\noindent Dear colleague,

\medskip
\noindent Diamagnetic mixing of the $m=0$ levels within one hydrogen manifold is a hopping problem on $n$ sites, and its limits can be read off a discrete WKB calculation. My premises are a fixed nucleus, a nonrelativistic spinless electron, a uniform field $B$ along $z$, and first order in $H_d=e^2B^2\rho^2/8m_e$.

\paragraph{Scales.} Let $\mathbf L$ and the scaled Runge--Lenz vector $\mathbf A$ be in units of $\hbar$, with $L^2+A^2=n^2-1$. Within the manifold, $\rho^2$ acts as $\tfrac12a_0^2n^2\left(n^2+3+L_z^2-A_z^2+4(A_x^2+A_y^2)\right)$. The vectors $(\mathbf L\pm\mathbf A)/2$ are two spins of length $(n-1)/2$. Label states by their projections $\mu,-\mu$ and set $x=2\mu/n$. Then
\begin{equation}
E_d=\varepsilon_B\left(1+\lambda+\frac1{n^2}\right),\qquad
\varepsilon_B=\frac{e^2B^2a_0^2n^4}{16m_e},
\end{equation}
where $\lambda$ is an eigenvalue of the tridiagonal matrix with diagonal $w=2-3x^2$ and links $p=-(1-x^2)$, taken at link midpoints. The field sets the energy scale; $n$ alone sets the spectrum of $\lambda$, through the step $2/n$ in $x$.

\paragraph{Discrete WKB.} For
\begin{equation}
p_kc_{k-1}+(w_k-\lambda)c_k+p_{k+1}c_{k+1}=0
\end{equation}
with slowly varying coefficients, neighbouring amplitudes differ by a phase $\varphi$ with $\lambda=w+2p\cos\varphi$. The current $p_{k+1}\,\mathrm{Im}(c_k^*c_{k+1})$ is the same on every link, which fixes the amplitude. To the right of a linear turning point $k_0$ with $\varphi=0$, Airy matching gives
\begin{equation}
c_k\propto(|p|\sin\varphi)^{-1/2}\cos\left(\int_{k_0}^{k}\varphi\,dk'-\frac{\pi}{4}\right).
\end{equation}
At a turning point with $\varphi=\pi$, first remove a factor $(-1)^k$ and use $\pi-\varphi$.

Real $\varphi$ requires $w-2|p|\le\lambda\le w+2|p|$, here $-x^2\le\lambda\le4-5x^2$. For $\lambda=-s<0$ there are two wells, separated by a barrier at $|x|<\sqrt s$; for $\lambda>0$ there is one. Each of the two wells obeys
\begin{equation}
\frac n2\int_0^\pi(1-X)\,d\varphi=\left(v+\tfrac12\right)\pi,\qquad
X^2=\frac{2+s-2\cos\varphi}{3-2\cos\varphi}.
\end{equation}
Under the barrier $\varphi=i\kappa$, and
\begin{equation}
S=\frac n2\int_{-\sqrt s}^{\sqrt s}\kappa\,dx,\qquad
\sinh\frac\kappa2=\frac12\sqrt{\frac{s-x^2}{1-x^2}}.
\end{equation}
For $S\gg1$, matching even and odd solutions shifts the well phase by $\mp\frac12e^{-S}$, so
\begin{equation}
\Delta\lambda=\frac1\pi\frac{d\lambda}{dv}e^{-S},\qquad
\frac{d\lambda}{dv}=\frac{2\pi\sqrt{4+s}}{n\,K\!\left(\frac{4(1-s)}{4+s}\right)},
\end{equation}
with $K(m)=\int_0^{\pi/2}(1-m\sin^2\alpha)^{-1/2}d\alpha$.

The condition that $\varphi$ be real confines the motion to the region between the edges $\lambda=-x^2$ and $\lambda=4-5x^2$, plotted here against $x$. The lower line marks the WKB level $v=3$ for $n=40$, at $\lambda=-0.316$: it runs through two outer wells, separated by a barrier at $|x|<0.562$. Above $\lambda=0$ the barrier is gone and the two wells have merged into one.

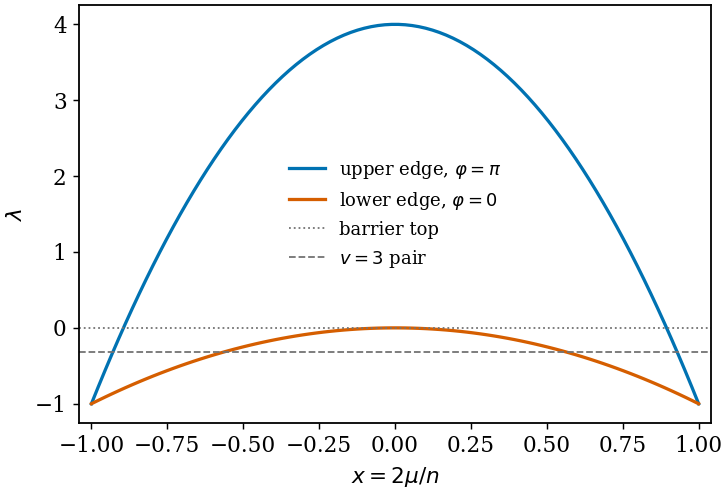

\paragraph{Limits.} Expanding the phase integrals gives four regimes.

\emph{Bottom.} With $y=4\sqrt5\,(v+\frac12)/n\ll1$,
\begin{equation}
\lambda=-1+y-\tfrac{3}{20}y^2.
\end{equation}

\emph{Top.} Counting $r=0,1,\dots$ downwards, with $y=4\sqrt5\,(r+\frac12)/n\ll1$,
\begin{equation}
\lambda=4-y+\tfrac{9}{160}y^2.
\end{equation}
The leading spacing is the same at both ends, but the bottom levels come in pairs.

\emph{Thin barrier,} $s\ll1$:
\begin{equation}
S=\frac{\pi ns}{4}\left(1+\frac{3s}{32}\right),\qquad
\frac{d\lambda}{dv}\simeq\frac{8\pi}{n\ln(64/5s)}.
\end{equation}

\emph{Thick barrier,} $\delta=1-s\ll1$, with $g=(1+\sqrt5)/2$:
\begin{equation}
S=2n\ln g-\frac{n\delta}{2\sqrt5}\left(\ln\frac{20}{\delta}+1\right).
\end{equation}
At fixed $v$, $\delta\simeq2\sqrt5\,(2v+1)/n$, so $e^{-S}\propto n^{2v+1}g^{-2n}$.

\paragraph{Crossovers.} Tunnelling pairs give way to single levels near $S=1$, which to leading order in $s$ is the condition $\frac{\pi ns}{4}=1$. At $s=0$ each well holds a phase-space count
\begin{equation}
N=\frac n\pi\arctan\frac12,
\end{equation}
and pairs need $v+\frac12<N$. A separate crossover limits the first-order treatment: the manifold width $5\varepsilon_B$ reaches the leading manifold spacing $E_h/n^3$ at
\begin{equation}
B_c=\frac{4}{ea_0}\sqrt{\frac{m_eE_h}{5n^7}}.
\end{equation}

\paragraph{Numbers for $n=40$.} Here $B_c$ is 1.04~T. Take $B=0.2$~T, where the width is less than a tenth of the manifold spacing. Then $\varepsilon_B/h$ is 762~MHz and the width is 3.81~GHz. The count is $N=5.90$, which admits $v=0,\dots,5$. The last of these has $S=1.16$ and sits at the crossover.

For $v=3$, quantisation gives $\lambda=-0.316$ and $S=10.3$. The predicted splitting is 1.37~kHz; diagonalising the full matrix gives 1.38~kHz. If you double $B$ within the first-order regime, this splitting grows fourfold, because $S$ does not depend on the field.